# Does every recombination path saturate?

A uniform chalcogenide film is held at a fixed field $F$. Its carrier density $n$ obeys

$$\frac{dn}{dt}=g_0+a(F)\,n-\frac{n}{\tau(1+n/n_s)} .$$

Here $g_0$ is the total thermal generation rate per volume, $a(F)$ is a field-generation coefficient that increases with $F$, $\tau$ is the low-density trap lifetime, and $n_s$ is the density at which the traps saturate. The quantities $g_0$, $\tau$ and $n_s$ are taken as independent of $F$.

The assumption under study sits in the last term: **all recombination passes through saturable traps**. Its rate can therefore never exceed $n_s/\tau$.

## The threshold with the assumption in place

Define $x=n/n_s$, $A=a\tau$, $\gamma=g_0\tau/n_s$ and $s=\sqrt\gamma$. The balance becomes

$$\tau\frac{dx}{dt}=x\,[A-\varphi_0(x)],\qquad \varphi_0(x)=\frac{1}{1+x}-\frac{\gamma}{x}.$$

Steady states lie on the curve $A=\varphi_0(x)$.

**Predict:** where on this curve does the low-density state disappear as the field rises?

It disappears at the maximum of $\varphi_0$. Setting the slope to zero gives

$$\frac{\gamma}{x^2}=\frac{1}{(1+x)^2}\quad\Rightarrow\quad x_0=\frac{s}{1-s},$$

which is positive if $\gamma<1$. Substitution gives the threshold

$$A_0=a(F_{th})\,\tau=(1-s)^2 .$$

A small deviation from a steady state obeys $\tau\,d(\delta x)/dt=-x\varphi_0'(x)\,\delta x$. Rising parts of the curve are thus stable and falling parts unstable.

**Predict:** what happens on the curve beyond $x_0$?

It falls towards zero and never turns up again. The model has one fold, a stable branch below it and an unstable branch above it. When $A>A_0$ there is no steady state, and $n$ grows without bound. A full S needs a third, stable branch.

## Dropping the assumption

Add a recombination path that does not saturate: direct electron–hole recombination at rate $Bn^2$, with equal electron and hole densities. Keep the total $g_0$ at its given value. With $\beta=Bn_s\tau$, the steady-state curve becomes

$$A=\varphi(x)=\frac{1}{1+x}-\frac{\gamma}{x}+\beta x .$$

**Predict:** does the threshold rise or fall, and must you find the new position of the maximum to get the first correction?

It rises, because the extra loss has to be balanced by extra generation. The new position is not needed at first order: the slope of $\varphi_0$ vanishes at $x_0$, so a small shift of the maximum changes $\varphi_0$ at second order. The first correction is the added term evaluated at the old maximum:

$$\boxed{A_{th}=(1-s)^2+\beta\,\frac{s}{1-s}+O(\beta^2)}$$

To obtain the next term, use the curvature

$$\varphi_0''(x_0)=-\frac{2(1-s)^4}{s}.$$

Maximising $\beta\,\delta x+\tfrac12\varphi_0''(x_0)\,\delta x^2$ over the shift $\delta x$ gives

$$-\frac{\beta^2}{2\varphi_0''(x_0)}=\frac{\beta^2 s}{4(1-s)^4}.$$

This second term is $\beta/[4(1-s)^3]$ times the first.

## When does the curve become an S?

Folds now satisfy

$$\beta=\frac{1}{(1+x)^2}-\frac{\gamma}{x^2}.$$

For $0<\gamma<1$, the right side rises from $-\infty$ to a single maximum and then falls towards zero from above. The maximum lies at $x/(1+x)=\gamma^{1/3}$ and has the height $(1-\gamma^{1/3})^3$. Two folds, and hence an S, therefore exist if

$$0<\beta<(1-\gamma^{1/3})^3 .$$

## Size in a model selector

Take a model GeSe selector at 300 K with $\gamma$ = 10⁻⁶ and an assumed $\beta$ = 0.01. The upper limit on $\beta$ is 0.970, so this curve is an S.

**Predict:** is the threshold correction closer to $\beta$ itself or to $\beta s$?

At threshold $x_0$ is close to $s$, so the answer is $\beta s$.

| Quantity | Value |
|---|---|
| Threshold $A_0$, traps alone | 0.998001 |
| First correction $\beta s/(1-s)$ | 1.00 × 10⁻⁵ |
| Correction relative to $A_0$ | 1.00 × 10⁻⁵ |
| Second term divided by first | 0.00251 |
| Threshold from the full curve | 0.998011 |

**Predict:** does so small a threshold shift mean that the added path can be left out after switching?

It does not. Solving the full curve numerically puts the second fold at $x$ = 9.00 and $A$ = 0.190. At the threshold value of $A$, the stable upper branch lies at $x$ = 98.8. The trap-only model has no stable state there.

The two steady-state curves nearly coincide up to and around the first maximum, but at high density the one with direct recombination turns up again while the trap-only one keeps falling towards zero. They show $A$ against $x$ at $\gamma$ = 10⁻⁶, with $\beta$ = 0.01 and with $\beta=0$. The horizontal line marks the threshold of the full curve, which that curve meets again on its stable upper branch.

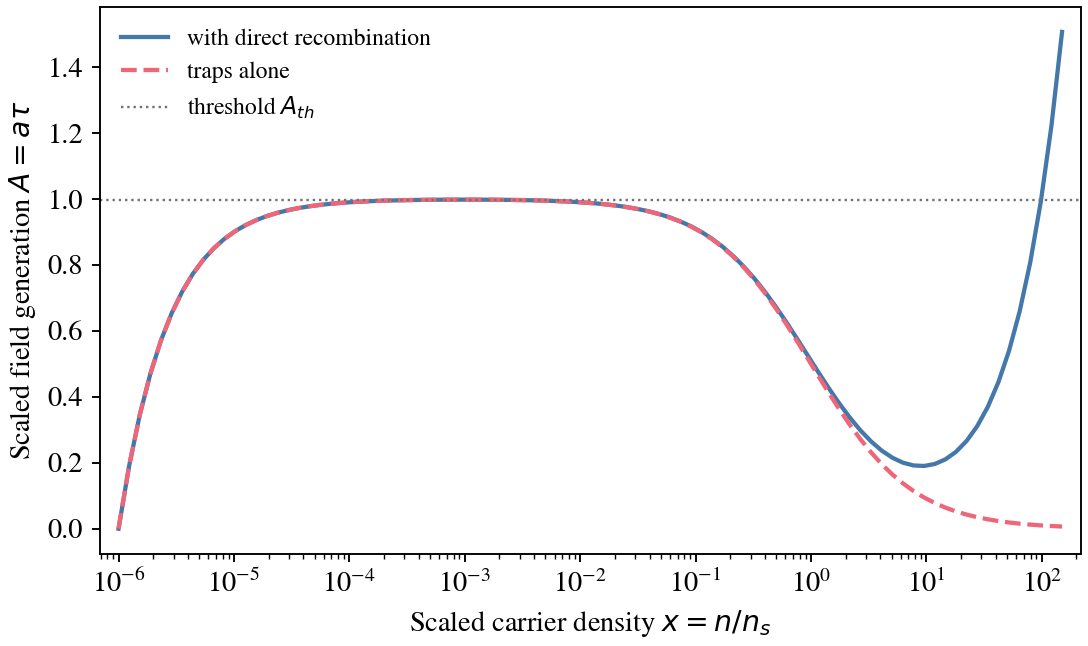

In this model, the assumption barely affects where the low-density state ends, because few carriers are present at that point. It decides whether a finite high-density state exists afterwards.